# Appendix: Excitation spectrum of a microwave antenna and amplitude non-reciprocity of surface spin waves

**Conventions.** SI units are used. The axes $x,y,z$ are right-handed. The film lies in the $xz$ plane, $y$ is its upward normal, and the antenna lies above it. The static field $H$ and the magnetisation $M_s$ point along $+z$, and the waves travel along $\pm x$. With $\gamma>0$ the magnetisation obeys
$$\dot{\mathbf M}=-\gamma\mu_0\,\mathbf M\times\mathbf H_{\rm eff}.$$
Driven quantities vary as $e^{-i\omega t}$ with $\omega>0$, and $f(x)=\int\frac{dk}{2\pi}f_k e^{ikx}$. We write $s=\operatorname{sgn}k$ and $S(u)=\sin u/u$ with $S(0)=1$.

**Premises.** The antenna is a set of thin strips, long in $z$, with uniform current density in each strip. Its field is magnetostatic, and eddy currents are left out. The dynamic magnetisation is small and uniform across the film thickness $d$. The film has exchange stiffness $A_{\rm ex}$ and no anisotropy.

## Problem 1. The field of one strip

A strip of width $w$ in the plane $y=0$ carries the current $I$ along $+z$. Find the Fourier components of its field below the strip, and their polarisation.

**Solution.** The sheet current density is $I/w$ for $|x|<w/2$, so
$$K_k=\frac{I}{w}\int_{-w/2}^{w/2}e^{-ikx}dx=I\,S(kw/2).$$
Ampère's law across the sheet gives $h_x(0^+)-h_x(0^-)=-K$. By symmetry the two sides share this jump equally, so $h_x(0^-)=K/2$.

Below the sheet there is no current, and $\mathbf h=-\nabla\psi$ with $\nabla^2\psi=0$. The solution that decays downwards is $\psi_k=C e^{|k|y}$. Hence $h_{x,k}=-ikCe^{|k|y}$ and $h_{y,k}=-|k|Ce^{|k|y}$. Matching at $y=0^-$ gives
$$h_{x,k}=\frac{I}{2}S(kw/2)\,e^{|k|y},\qquad h_{y,k}=-i\,s\,h_{x,k}\qquad(y<0).$$
The two components have equal size and a phase difference of a quarter period, so each Fourier component is circularly polarised.

The limit $w\to0$ checks the signs. The inverse transform then gives
$$h_x=\frac{I}{2\pi}\frac{-y}{x^2+y^2},\qquad h_y=\frac{I}{2\pi}\frac{x}{x^2+y^2},$$
which is the Biot–Savart field of a line current along $+z$.

For the sense of rotation take $h_{x,k}$ real at a fixed point. Then $h_x\propto\cos\omega t$ and $h_y\propto-s\sin\omega t$. Seen with $+z$ pointing at the viewer, the field turns clockwise for $k>0$ and counterclockwise for $k<0$.

## Problem 2. The dipolar field of the wave

The film carries $\mathbf m=(m_x,m_y,0)e^{ikx}$, uniform across its thickness. Find the dipolar field averaged over the thickness. Find also the thickness average of the antenna field if the gap between antenna and film is $\delta$.

**Solution.** Let $0<y'<d$ measure height inside the film. A sheet of magnetic charge $\sigma e^{ikx}$ at height $y_0$ has the potential $\sigma e^{-|k||y'-y_0|}/(2|k|)$.

The in-plane component gives the volume charge $-ikm_x$. With $h_x=-ik\psi$ its averaged field is
$$\langle h_x\rangle=-m_x\frac{|k|}{2d}\int_0^d\!\!\int_0^d e^{-|k||y'-y''|}dy'dy''=-P\,m_x,$$
$$P=1-\frac{1-e^{-|k|d}}{|k|d}.$$

The normal component gives surface charges $+m_y$ on top and $-m_y$ below. Their averaged field is
$$\langle h_y\rangle=-\frac{m_y}{2d}\int_0^d\left(e^{-|k|y'}+e^{-|k|(d-y')}\right)dy'=-(1-P)\,m_y.$$

The potential of the volume charge is even about the midplane, so its average $h_y$ vanishes. The potential of the surface charges is odd, so their average $h_x$ vanishes. No cross terms remain.

The antenna field decays as $e^{-|k|\delta}$ over the gap and is then averaged over the film:
$$\bar h_k=\frac{K_k}{2}\,e^{-|k|\delta}\,(1-P),\qquad \bar h_{y,k}=-i\,s\,\bar h_k .$$
Here $\bar h_k$ is the $x$ component. Averaging leaves the polarisation unchanged.

## Problem 3. Response to the rotating field

Find $m_x$ and $m_y$ for the drive of Problem 2, and the dispersion relation of the free wave.

**Solution.** Define $\omega_M=\gamma\mu_0M_s$, $\lambda^2=2A_{\rm ex}/(\mu_0M_s^2)$ and $\omega_k=\gamma\mu_0H+\omega_M\lambda^2k^2$. The second term of $\omega_k$ comes from the exchange field $-\lambda^2k^2\mathbf m$. To first order in $\mathbf m$ and $\bar{\mathbf h}$ the equation of motion reads
$$\dot m_x=-\Omega_y m_y+\omega_M\bar h_y,\qquad \dot m_y=\Omega_x m_x-\omega_M\bar h_x,$$
$$\Omega_x=\omega_k+\omega_MP,\qquad \Omega_y=\omega_k+\omega_M(1-P).$$
With $\partial_t\to-i\omega$ this becomes
$$\begin{pmatrix}\Omega_x&i\omega\\-i\omega&\Omega_y\end{pmatrix}\begin{pmatrix}m_x\\m_y\end{pmatrix}=\omega_M\begin{pmatrix}\bar h_x\\\bar h_y\end{pmatrix}.$$
Inverting the matrix and inserting $\bar h_y=-is\bar h_x$ gives
$$m_{x,k}=\omega_M\bar h_k\frac{\Omega_y-s\omega}{\Omega_x\Omega_y-\omega^2},\qquad m_{y,k}=-is\,\omega_M\bar h_k\frac{\Omega_x-s\omega}{\Omega_x\Omega_y-\omega^2}.$$
The free wave exists where the determinant vanishes:
$$\omega^2(k)=\Omega_x\Omega_y .$$
This relation is even in $k$. The non-reciprocity therefore sits in the numerators, not in the dispersion.

The first row of the matrix gives $m_y=i\sqrt{\Omega_x/\Omega_y}\,m_x$ for the free wave. It precesses counterclockwise for both signs of $k$. By Problem 1 the antenna field turns in the same sense for $k<0$ and in the opposite sense for $k>0$.

## Problem 4. Amplitudes on the two sides

Let $\pm k_0$ be a pair of roots of $\omega(k)=\omega$, with group velocity $v_g=d\omega/dk>0$ at $+k_0$. Find the amplitudes of these two waves far from the antenna, without damping, and their ratio.

**Solution.** Let the drive grow slowly from zero in the past, which replaces $\omega$ by $\omega+i\epsilon$ with $\epsilon\to0^+$. Near the roots the denominator becomes
$$\Omega_x\Omega_y-(\omega+i\epsilon)^2\simeq \pm2\omega v_g\,(k\mp k_0)-2i\omega\epsilon .$$
The pole near $+k_0$ lies at $k_0+i\epsilon/v_g$. It contributes for $x\to+\infty$ and gives nothing for $x\to-\infty$. The pole near $-k_0$ lies below the real axis and contributes for $x\to-\infty$. Each contribution is the residue times $\pm i$, and the two signs cancel those of the denominators:
$$m_x\to \frac{i\,\omega_M\bar h_{k_0}}{2\omega v_g}\,(\Omega_y\mp\omega)\,e^{\pm ik_0x},\qquad x\to\pm\infty .$$
This form uses $\bar h_{-k_0}=\bar h_{k_0}$, which holds for an antenna symmetric about $x=0$. It is the part of $m_x$ carried by the pair $\pm k_0$. Once the poles of all real roots are split off, the rest of the integral vanishes at large $|x|$ by the Riemann–Lebesgue lemma.

The ratio of the amplitude sent towards $-x$ to the amplitude sent towards $+x$ is
$$r=\frac{\Omega_y+\omega}{\Omega_y-\omega}=\frac{\omega_k+\omega_M(1-P)+\omega}{\omega_k+\omega_M(1-P)-\omega}.$$
It is positive for $P<1/2$, because then $\Omega_y>\Omega_x$ and $\Omega_y>\omega$. Inserting $\omega=\sqrt{\Omega_x\Omega_y}$ gives the symmetric form
$$r=\frac{\sqrt{\Omega_y}+\sqrt{\Omega_x}}{\sqrt{\Omega_y}-\sqrt{\Omega_x}} .$$
The component $m_y$ has the ratio $(\omega+\Omega_x)/(\omega-\Omega_x)$, which reduces to the same expression.

Three consequences follow.

- **Ellipticity sets the ratio.** For $\Omega_x/\Omega_y\to0$ the precession becomes linear and $r\to1$. For $\Omega_x/\Omega_y\to1$ it becomes circular and $r\to\infty$.
- **A larger static field raises the ratio.** At fixed $k$ with $P<1/2$, the quotient $\Omega_x/\Omega_y=1-\omega_M(1-2P)/\Omega_y$ grows with $H$, and so does $r$.
- **Reversal exchanges the sides.** If $H$ and $M_s$ both point along $-z$, the right-hand sides of the equations of motion change sign. This is equivalent to $\omega\to-\omega$ in the matrix, so the stronger wave then travels towards $+x$, with the same $r$.

## Problem 5. The spectrum of a coplanar waveguide

Three strips of equal width $w$ are centred at $x=-a,0,a$, with $a>w$. They carry the currents $-I/2$, $I$ and $-I/2$. Find the spectrum and the wavenumber of its largest value.

**Solution.** Shifting a strip by $\pm a$ multiplies its transform by $e^{\mp ika}$. The sum is
$$K_k=I\,S(kw/2)\,\bigl[1-\cos(ka)\bigr].$$
It vanishes at $k=0$, since the total current is zero. The polarisation of Problem 1 holds for each strip and hence for the sum. The ratio $r$ therefore does not depend on the widths and spacings, except through the choice of $k$.

Let $q=ka$ and $u=qw/(2a)$. Setting the derivative of $\ln K_k$ to zero for $0<q<2\pi$ gives
$$q\cot\frac q2+u\cot u=1 .$$
On this interval $q/2$ and $u$ both lie between 0 and $\pi$, where $\theta\cot\theta$ decreases. The left side thus falls steadily from 3 to $-\infty$, and there is one root $q_p$, a maximum. For $q\ge2\pi$ the bound $|K_k|/I\le2/u\le2a/(\pi w)$ holds. If this bound lies below the value at $q_p$, the maximum is the largest value of the whole spectrum for $k>0$.

## Problem 6. A coplanar waveguide on CoFeB

The CoFeB film is represented by a model ferromagnet with assumed magnetisation $M_s=$ 1.2 × 10⁶ A/m, assumed exchange stiffness $A_{\rm ex}=$ 1.5 × 10⁻¹¹ J/m and assumed $g$ factor 2.1, where $\gamma=g\mu_B/\hbar$. The film is 20 nm thick. The waveguide has strips of width $w=$ 600 nm at the centre distance $a=$ 1000 nm, and the gap to the film is $\delta=$ 50 nm. The static field is $\mu_0H=$ 50 mT, and the current amplitude in the centre strip is 0.1 mA. The drive frequency is tuned to the wave at the maximum of $K_k$. Find the frequency, the ratio $r$ and the two amplitudes.

**Solution.** *Wavenumber.* The condition of Problem 5 has the root $q_p=$ 2.95. The wavenumber is $k_p=q_p/a=$ 2.95 rad/µm, and the wavelength is 2.13 µm. At this point $K_k/I=$ 1.73, while the bound for $q\ge2\pi$ is 1.06. The maximum is therefore the largest value of the spectrum.

*Frequency.* The thickness function is $P=$ 0.0290, which is below 1/2. The two stiffness frequencies are $\Omega_x/2\pi=$ 2.76 GHz and $\Omega_y/2\pi=$ 44.5 GHz. Their geometric mean is the drive frequency, $\omega/2\pi=$ 11.1 GHz.

*Ratio.* The result of Problem 4 gives
$$r=\frac{\Omega_y+\omega}{\Omega_y-\omega},\qquad\text{with the value}$$
1.66 for the model film. The squared amplitudes differ by the factor 2.77. The stronger wave travels towards $-x$.

*Amplitudes.* Differentiating $\omega^2=\Omega_x\Omega_y$ for $k>0$ gives
$$v_g=\frac{2\omega_M\lambda^2k\,(2\omega_k+\omega_M)+\omega_M^2(1-2P)P'}{2\omega},\qquad P'=\frac{1-P-e^{-kd}}{k}.$$
Both terms of the numerator are positive for $P<1/2$. The group velocity is 5.10 km/s. With $\bar h_k$ from Problem 2 and the far-field expression of Problem 4, the undamped amplitudes are

- towards $-x$: $|m_x|/M_s=$ 0.00828,
- towards $+x$: $|m_x|/M_s=$ 0.00498.

Both are far below 1, as the linearised equation of motion requires.

The undamped amplitude sent towards $-x$ is compared with that sent towards $+x$ as the wavenumber varies, with the drive retuned to $\omega(k)$ at each point. The field is held at 50 mT and the current amplitude at 0.1 mA, with the film, waveguide and gap unchanged. The wave towards $-x$ is the stronger one in both lobes of the spectrum, and both amplitudes vanish between the lobes at $k=2\pi/a$, where $K_k=0$.

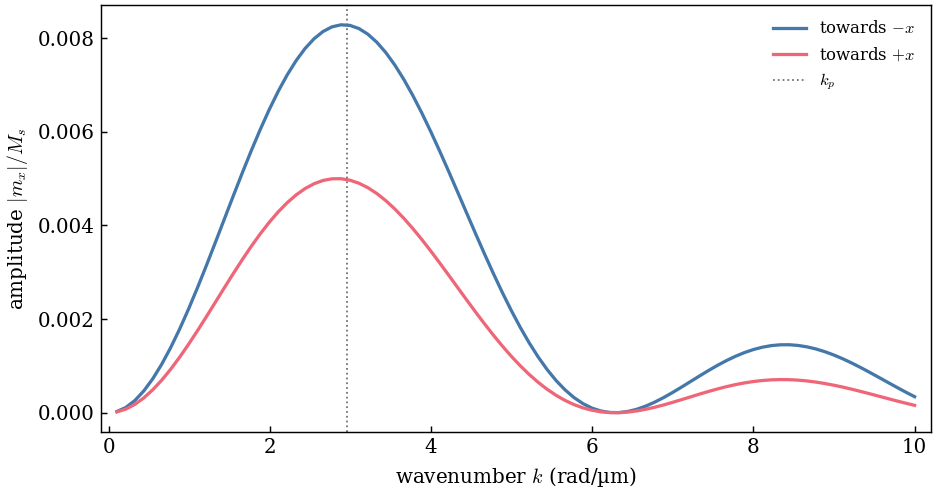

*Dependence on the field.* At the same wavenumber, with the drive retuned to $\omega(k_p)$ at each field, the model gives

| $\mu_0H$ (mT) | $\omega/2\pi$ (GHz) | $r$ |
|---|---|---|
| 20 | 9.05 | 1.52 |
| 50 | 11.1 | 1.66 |
| 100 | 13.9 | 1.87 |

The ratio rises with the field, in line with Problem 4. Reversing the field together with the magnetisation keeps each value of $r$ and sends the stronger wave towards $+x$.